Hydride density of ideally terminated silicon, germanium and Si₁₋ₓGeₓ faces

Statement

Let an unreconstructed diamond-lattice face with cubic constant a carry one hydrogen atom per broken bond. The hydride density N_H, counted as hydrogen atoms per area of the flat face, is

(100): N_H = 4/a²
(110): N_H = 2√2/a²
(111): N_H = 4/(√3 a²)

The (111) face is cut through the wider of the two alternating gaps between atomic layers.

For a model of relaxed Si₁₋ₓGeₓ(100) with x = 0.3, the cubic constant is interpolated linearly between the assumed values 5.4 Å for silicon and 5.7 Å for germanium:

a = (1 − x) a_Si + x a_Ge = 5.490 Å
N_H(100) = 1.327 × 10¹⁵ cm⁻²

Smallest model: one site

The (100) face is a periodic repetition of a cell with one surface atom. Its edges are (a/2)(0, 1, 1) and (a/2)(0, 1, −1). They are perpendicular and each has length a/√2, so the cell area is a²/2.

Place the atom at the origin, with the solid at lower x-coordinate. Its four bonds in the bulk are

(a/4)(1, 1, 1), (a/4)(1, −1, −1), (a/4)(−1, 1, −1), (a/4)(−1, −1, 1).

The first two point out of the solid and are broken; the last two are kept. Atomic layers are a/4 apart and every bond spans one such step, so deeper atoms lose no bond. The cell therefore carries two hydrogen atoms:

N_H = 2/(a²/2) = 4/a².

In the alloy model the cell area is 0.1507 nm², and two hydrogen atoms on it give 13.27 nm⁻². This equals the general (100) formula, because identical cells tile the whole face. Whether a site holds Si or Ge does not alter the count, since each has four bonds in the model.

Proof for the other faces

The same count applies: broken bonds per cell divided by cell area.

(110): The edges (a/2)(1, −1, 0) and a(0, 0, 1) enclose a²/√2. The cell holds two atoms, one from each sublattice; the bonds of the second sublattice are the negatives of those listed. Each atom has one bond outward, two in the plane and one inward. The outward bond spans one layer spacing, a/(2√2), so deeper atoms lose no bond. Hence N_H = 2/(a²/√2) = 2√2/a².

(111): The edges (a/2)(1, −1, 0) and (a/2)(0, 1, −1) enclose √3 a²/4. The cell holds one top atom. Its outward bond spans the wider gap, √3 a/4, and is cut; its three inward bonds span the narrower gap, a/(4√3), and remain. Hence N_H = 1/(√3 a²/4) = 4/(√3 a²).

Comparison

Model values of N_H in nm⁻², from the assumed lattice constants:

Face | Si | alloy, x = 0.3 | Ge
(100) | 13.72 | 13.27 | 12.31
(110) | 9.700 | 9.384 | 8.706
(111) | 7.920 | 7.662 | 7.108

At fixed a, the densities on (100), (110) and (111) stand in the ratio 1 : 1/√2 : 1/√3. On each face N_H falls as x rises, because a_Ge > a_Si in the model and N_H varies as 1/a².

The plot below shows N_H on the three faces against x, from pure silicon to pure germanium, with a_Si = 5.4 Å and a_Ge = 5.7 Å held fixed. The choice of face matters more than the composition: even at x = 1, the (100) density lies above every (110) value, and the (110) density above every (111) value.

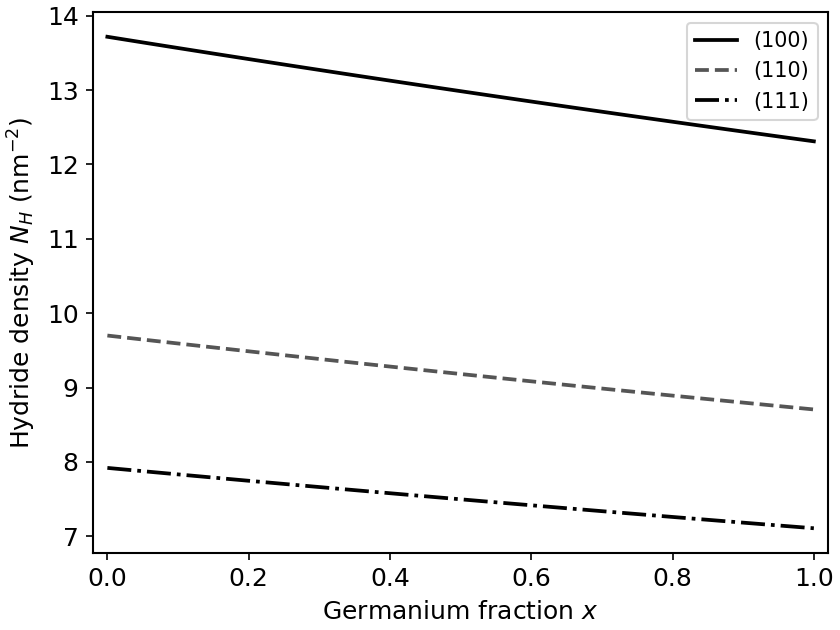

